# Frequency-dependent Breit interaction in Coulomb gauge

**Student:** Coulomb repulsion between two electrons depends on their separation. Why should their interaction also depend on orbital energies?

**Lecturer:** Because in Coulomb gauge there are two parts: an instantaneous Coulomb energy, and the exchange of a transverse photon. The second part has energy denominators, and these contain the orbital energies. The result to be derived is

$$V(k)=\frac1r-\boldsymbol\alpha_1\!\cdot\!\boldsymbol\alpha_2\frac{\cos kr}{r}+(\boldsymbol\alpha_1\!\cdot\!\nabla_1)(\boldsymbol\alpha_2\!\cdot\!\nabla_2)\frac{\cos kr-1}{k^2r},\qquad k=\frac{|\varepsilon_a-\varepsilon_c|}{c}.$$

Here $\mathbf r=\mathbf r_1-\mathbf r_2$, and the gradients act on the function to their right, not on the orbitals.

**Student:** State the premises before you use them.

**Lecturer:** There are five.

1. Units are Hartree atomic units in Gaussian form: $\hbar=m_e=e=4\pi\varepsilon_0=1$.
2. Each electron has the Dirac Hamiltonian $h=c\,\boldsymbol\alpha\cdot\mathbf p+\beta c^2+U(\mathbf r)$ with a local potential $U$. Its electron orbitals have energies $\varepsilon$.
3. The gauge is $\nabla\cdot\mathbf A=0$. The Coulomb energy $1/r$ then stands in the Hamiltonian, and the quantised field $\mathbf A$ is transverse.
4. Electron 1 goes from $a$ to $c$ and electron 2 from $b$ to $d$, with $\varepsilon_a+\varepsilon_b=\varepsilon_c+\varepsilon_d$. The electrons are labelled, and antisymmetry is imposed afterwards.
5. The Coulomb energy is taken to first order and the coupling to $\mathbf A$ to second order. Poles are taken as principal values, which gives the real level shift.

## The energy denominators

**Student:** What is the coupling?

**Lecturer:** An electron has charge $-1$, so minimal coupling replaces $\mathbf p$ by $\mathbf p+\mathbf A/c$. The Dirac Hamiltonian gains $\boldsymbol\alpha\cdot\mathbf A(\mathbf r)$. In a box of volume $\Omega$, with $\omega=cq$ and real polarisation vectors $\mathbf e_\lambda\perp\mathbf q$,

$$\mathbf A(\mathbf r)=\sum_{\mathbf q\lambda}\sqrt{\frac{2\pi c^2}{\omega\Omega}}\;\mathbf e_\lambda\left(a_{\mathbf q\lambda}e^{i\mathbf q\cdot\mathbf r}+a^\dagger_{\mathbf q\lambda}e^{-i\mathbf q\cdot\mathbf r}\right).$$

Write $\Delta=\varepsilon_a-\varepsilon_c=\varepsilon_d-\varepsilon_b$. Two time orders contribute:

- Electron 1 emits first. The intermediate state holds $c$, $b$ and a photon, so the denominator is $\varepsilon_a+\varepsilon_b-(\varepsilon_c+\varepsilon_b+\omega)=\Delta-\omega$.
- Electron 2 emits first. The intermediate state holds $a$, $d$ and a photon, so the denominator is $\varepsilon_b-\varepsilon_d-\omega=-\Delta-\omega$.

**Student:** Dirac's equation has negative-energy solutions too. Shouldn't you sum over them in the intermediate state?

**Lecturer:** Each electron has one vertex here. That vertex takes it directly from its initial to its final orbital, so the four given orbitals fix the intermediate state. No sum over electron orbitals remains.

**Student:** The two orders carry opposite phases, $e^{-i\mathbf q\cdot\mathbf r}$ and $e^{i\mathbf q\cdot\mathbf r}$. You can't just add the denominators.

**Lecturer:** The sum runs over all $\mathbf q$. Replacing $\mathbf q$ by $-\mathbf q$ in the first order makes the phases equal, and the polarisation sum is even in $\mathbf q$. Then

$$\frac1{\Delta-\omega}+\frac1{-\Delta-\omega}=-\frac{2\omega}{\omega^2-\Delta^2}.$$

The two polarisation vectors and $\hat{\mathbf q}$ form an orthonormal basis, so

$$\sum_\lambda e_{\lambda i}e_{\lambda j}=\delta_{ij}-\hat q_i\hat q_j.$$

With $\Omega^{-1}\sum_{\mathbf q}\to\int d^3q/(2\pi)^3$ and summation over repeated indices, the transverse part is

$$V_T=\int\!\frac{d^3q}{(2\pi)^3}\,\frac{2\pi c^2}{\omega}\left(-\frac{2\omega}{\omega^2-\Delta^2}\right)\alpha_{1i}\alpha_{2j}(\delta_{ij}-\hat q_i\hat q_j)e^{i\mathbf q\cdot\mathbf r}.$$

Insert $\omega=cq$ and $|\Delta|=ck$:

$$V_T=-4\pi\,\mathrm P\!\!\int\!\frac{d^3q}{(2\pi)^3}\,\alpha_{1i}\alpha_{2j}\left(\delta_{ij}-\frac{q_iq_j}{q^2}\right)\frac{e^{i\mathbf q\cdot\mathbf r}}{q^2-k^2}.$$

**Student:** And if the orbital energies did not balance?

**Lecturer:** Then $\varepsilon_a-\varepsilon_c$ and $\varepsilon_d-\varepsilon_b$ would be two different numbers, and the denominators would not combine into a function of one $k$. That is where premise 4 enters.

**Student:** The principal value looks like a way to hide a pole at $q=k$.

**Lecturer:** Give the denominator an infinitesimal imaginary part. It splits into the principal value and $i\pi$ times a delta function, up to sign. In an exchange energy, with $c=b$ and $d=a$, the two vertices multiply to

$$\langle b|\boldsymbol\alpha\cdot\mathbf e_\lambda e^{i\mathbf q\cdot\mathbf r}|a\rangle\langle a|\boldsymbol\alpha\cdot\mathbf e_\lambda e^{-i\mathbf q\cdot\mathbf r}|b\rangle=\left|\langle b|\boldsymbol\alpha\cdot\mathbf e_\lambda e^{i\mathbf q\cdot\mathbf r}|a\rangle\right|^2,$$

which is real. The delta function therefore gives an imaginary energy, and the principal value gives the real shift.

## The two Fourier integrals

**Student:** Now show where the cosine comes from.

**Lecturer:** Integrate over the directions of $\mathbf q$:

$$4\pi\,\mathrm P\!\!\int\!\frac{d^3q}{(2\pi)^3}\frac{e^{i\mathbf q\cdot\mathbf r}}{q^2-k^2}=\frac{2}{\pi r}\,\mathrm P\!\!\int_0^\infty\!\frac{q\sin qr}{q^2-k^2}\,dq.$$

The integrand is even in $q$, so the radial integral is half of that over the whole line. Split the fraction:

$$\frac{q}{q^2-k^2}=\frac12\left(\frac1{q-k}+\frac1{q+k}\right).$$

In the first term set $q=k+s$:

$$\mathrm P\!\!\int_{-\infty}^{\infty}\!\frac{\sin(kr+sr)}{s}ds=\cos kr\int_{-\infty}^{\infty}\!\frac{\sin sr}{s}ds+\sin kr\;\mathrm P\!\!\int_{-\infty}^{\infty}\!\frac{\cos sr}{s}ds=\pi\cos kr.$$

The last integral vanishes because its integrand is odd. The second fraction gives the same value, since the result is even in $k$. The radial integral is thus $\tfrac12\cdot\tfrac12\cdot2\pi\cos kr=\tfrac{\pi}{2}\cos kr$, and

$$4\pi\,\mathrm P\!\!\int\!\frac{d^3q}{(2\pi)^3}\frac{e^{i\mathbf q\cdot\mathbf r}}{q^2-k^2}=\frac{\cos kr}{r}.$$

This settles the $\delta_{ij}$ term: it is $-\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2\cos(kr)/r$.

**Student:** The other term has $q_iq_j$. I would write two gradients and expect a minus sign from $i^2$.

**Lecturer:** The gradients belong to different electrons. On $e^{i\mathbf q\cdot(\mathbf r_1-\mathbf r_2)}$, $\nabla_1$ gives $i\mathbf q$ and $\nabla_2$ gives $-i\mathbf q$. Their product is $+q_iq_j$. The second term becomes

$$(\boldsymbol\alpha_1\!\cdot\!\nabla_1)(\boldsymbol\alpha_2\!\cdot\!\nabla_2)\;4\pi\,\mathrm P\!\!\int\!\frac{d^3q}{(2\pi)^3}\frac{e^{i\mathbf q\cdot\mathbf r}}{q^2(q^2-k^2)}.$$

Partial fractions give

$$\frac1{q^2(q^2-k^2)}=\frac1{k^2}\left(\frac1{q^2-k^2}-\frac1{q^2}\right).$$

Use the integral just found, once at $k$ and once at zero. The function under the gradients is

$$g(r)=\frac{\cos kr-1}{k^2r}.$$

Adding the Coulomb energy yields the stated $V(k)$.

**Student:** Two derivatives of something containing $1/r$ should leave a delta function at the origin.

**Lecturer:** The $1/r$ parts cancel in $g$, which starts as $-r/2$. Its first derivatives are bounded near the origin. The flux of a bounded function through a sphere of radius $r$ vanishes as $r^2$, so no delta function arises.

## The limit of zero frequency

**Student:** Does it reduce to Breit's operator, including the factor one half?

**Lecturer:** As $k\to0$, $\cos kr\to1$ and $g\to-r/2$. Since $\nabla_1=\nabla$ and $\nabla_2=-\nabla$ on functions of $\mathbf r$,

$$(\boldsymbol\alpha_1\!\cdot\!\nabla_1)(\boldsymbol\alpha_2\!\cdot\!\nabla_2)\left(-\frac r2\right)=\frac12\alpha_{1i}\alpha_{2j}\partial_i\partial_jr=\frac1{2r}\left[\boldsymbol\alpha_1\!\cdot\!\boldsymbol\alpha_2-(\boldsymbol\alpha_1\!\cdot\!\hat{\mathbf r})(\boldsymbol\alpha_2\!\cdot\!\hat{\mathbf r})\right].$$

Add $-\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2/r$ and the Coulomb energy:

$$V(0)=\frac1r-\frac1{2r}\left[\boldsymbol\alpha_1\!\cdot\!\boldsymbol\alpha_2+(\boldsymbol\alpha_1\!\cdot\!\hat{\mathbf r})(\boldsymbol\alpha_2\!\cdot\!\hat{\mathbf r})\right].$$

That is Coulomb plus Breit.

## A check through another gauge

**Student:** The limit tests small $k$. What tests the gradient term at finite $k$?

**Lecturer:** Eliminate the gradients. The local potential and $\beta c^2$ commute with $g$, while $\mathbf p=-i\nabla$ does not. Hence $[h_2,g]=-ic\,\boldsymbol\alpha_2\cdot\nabla_2g$. A second commutator gives

$$[h_1,[h_2,g]]=-c^2(\boldsymbol\alpha_1\!\cdot\!\nabla_1)(\boldsymbol\alpha_2\!\cdot\!\nabla_2)g.$$

Between orbitals of $h_1$ and $h_2$, each commutator becomes an energy difference:

$$\langle cd|(\boldsymbol\alpha_1\!\cdot\!\nabla_1)(\boldsymbol\alpha_2\!\cdot\!\nabla_2)g|ab\rangle=-\frac{(\varepsilon_c-\varepsilon_a)(\varepsilon_d-\varepsilon_b)}{c^2}\langle cd|g|ab\rangle=k^2\langle cd|g|ab\rangle.$$

The last step uses $\varepsilon_c-\varepsilon_a=-\Delta$ and $\varepsilon_d-\varepsilon_b=\Delta$. Since $k^2g=(\cos kr-1)/r$, the $1/r$ terms cancel and

$$\langle cd|V(k)|ab\rangle=\left\langle cd\left|(1-\boldsymbol\alpha_1\!\cdot\!\boldsymbol\alpha_2)\frac{\cos kr}{r}\right|ab\right\rangle.$$

This is the matrix element of the real Feynman-gauge kernel. The agreement rests on premises 2 and 4.

## Directions along and across the separation

**Student:** I can't read a size off those gradients.

**Lecturer:** Then carry them out. For a function of $r$,

$$\partial_i\partial_jg=\delta_{ij}\frac{g'}r+\hat r_i\hat r_j\left(g''-\frac{g'}r\right).$$

Let $x=kr$ and $G(x)=(1-\cos x-x\sin x)/x^2$. Differentiation gives $g'/r=G/r$. Also $rg=(\cos kr-1)/k^2$, so

$$g''+\frac{2g'}r=\frac{(rg)''}r=-\frac{\cos x}r.$$

The transverse-photon part therefore reads

$$V_T=V_\perp\left[\boldsymbol\alpha_1\!\cdot\!\boldsymbol\alpha_2-(\boldsymbol\alpha_1\!\cdot\!\hat{\mathbf r})(\boldsymbol\alpha_2\!\cdot\!\hat{\mathbf r})\right]+V_\parallel(\boldsymbol\alpha_1\!\cdot\!\hat{\mathbf r})(\boldsymbol\alpha_2\!\cdot\!\hat{\mathbf r}),$$

$$V_\perp=-\frac{\cos x+G(x)}r,\qquad V_\parallel=\frac{2G(x)}r.$$

Because $G(0)=-\tfrac12$, the zero-frequency values are $-1/(2r)$ and $-1/r$. Divide by them:

$$R_\perp=2[\cos x+G(x)]=1-\tfrac34x^2+\dots,\qquad R_\parallel=-2G(x)=1-\tfrac14x^2+\dots$$

The leading correction is three times as large across the separation as along it.

$x=kr$ alone determines both ratios, plotted here with their expansions through $x^2$. The coefficient across the separation changes sign at $x=1.24$, while the one along it keeps its sign throughout the range shown. Both expansions fall below the full ratios as $x$ grows.

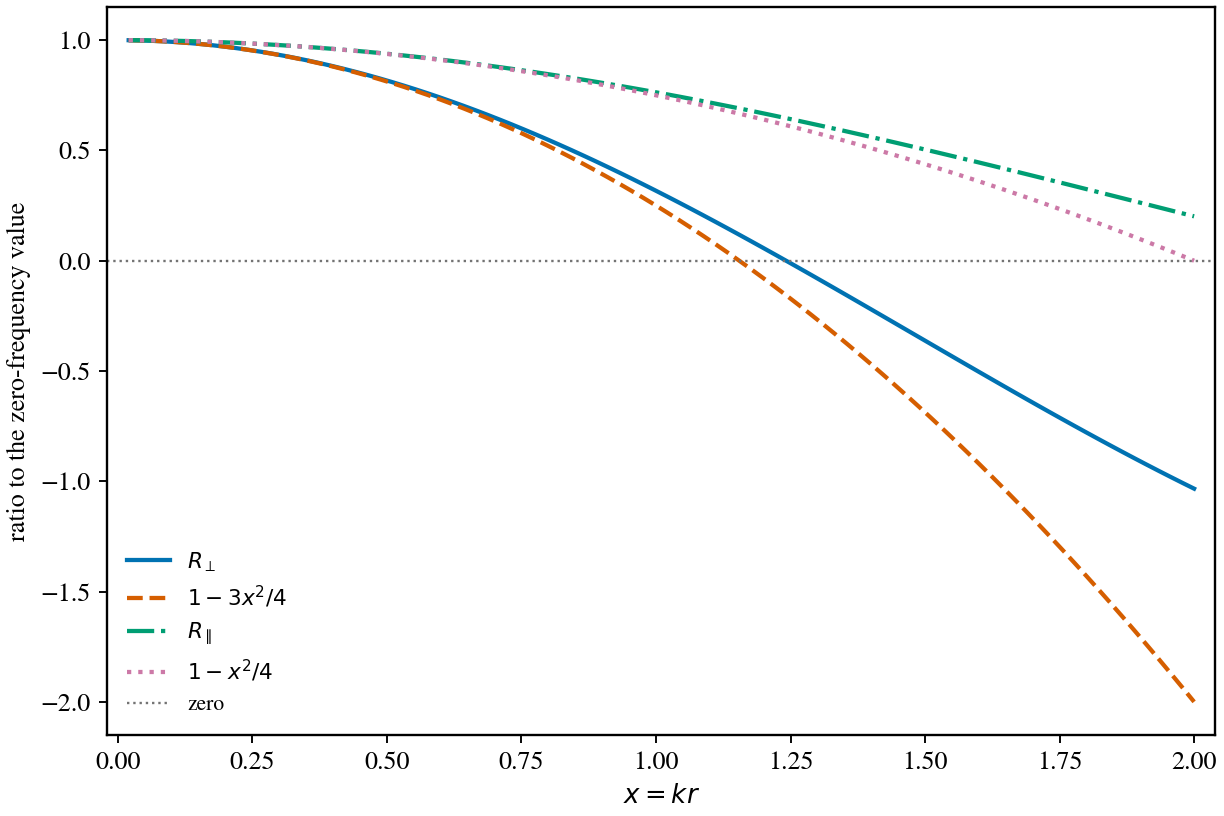

## The 2s–2p$_{3/2}$ transition of lithium-like Bi$^{80+}$

**Student:** This ion has one valence electron. Which energy difference enters? Surely the transition energy.

**Lecturer:** Antisymmetrise first. For a determinant of occupied orbitals, each pair contributes

$$\langle ab|V(0)|ab\rangle-\langle ba|V(k_{ab})|ab\rangle,\qquad k_{ab}=\frac{|\varepsilon_a-\varepsilon_b|}c.$$

The direct term has $c=a$, hence zero frequency. The exchange term has $c=b$. The two 1s electrons have equal energies, so their mutual exchange also has zero frequency. For a valence orbital $v$ the frequency-dependent correction is

$$\delta E_v=-\sum_{m\in1s}\langle v\,m|V(k_v)-V(0)|m\,v\rangle,\qquad k_v=\frac{\varepsilon_v-\varepsilon_{1s}}c.$$

The transition energy receives $\delta E_{2p_{3/2}}-\delta E_{2s}$. The relevant photon frequencies are measured from the 1s shell.

**Student:** Put numbers in.

**Lecturer:** Take a model ion: a point nucleus with $Z=83$ and orbitals of the bare nuclear potential. With $K=j+\tfrac12$, the Dirac–Coulomb energies including rest energy are

$$\varepsilon_{nj}=c^2\left[1+\frac{(Z/c)^2}{\left(n-K+\sqrt{K^2-(Z/c)^2}\right)^2}\right]^{-1/2}.$$

They put 2s above 1s by 77.6 keV and 2p$_{3/2}$ above 1s by 80.4 keV. The model's 2s–2p$_{3/2}$ interval is 2.81 keV. To compare the kernels, set the electron separation to an assumed $r=0.01$ Å. In ordinary units $k_v=(\varepsilon_v-\varepsilon_{1s})/(\hbar c)$, which gives:

| Valence orbital | $k_v$ (Å$^{-1}$) | $k_vr$ | $R_\perp$ | $R_\parallel$ |
|---|---:|---:|---:|---:|
| 2s | 39.3 | 0.393 | 0.886 | 0.962 |
| 2p$_{3/2}$ | 40.7 | 0.407 | 0.877 | 0.959 |

**Student:** So the frequency weakens the magnetic coupling, and by different amounts in the two states.

**Lecturer:** At this separation, yes. For 2p$_{3/2}$ the coefficient across the separation falls by 12.3 percent from its Breit value, and the one along it by 4.11 percent. For 2s the reductions are 11.4 and 3.83 percent. These are properties of the model's kernel at one distance; the energy correction follows when the same kernel is integrated with the orbitals in $\delta E_v$.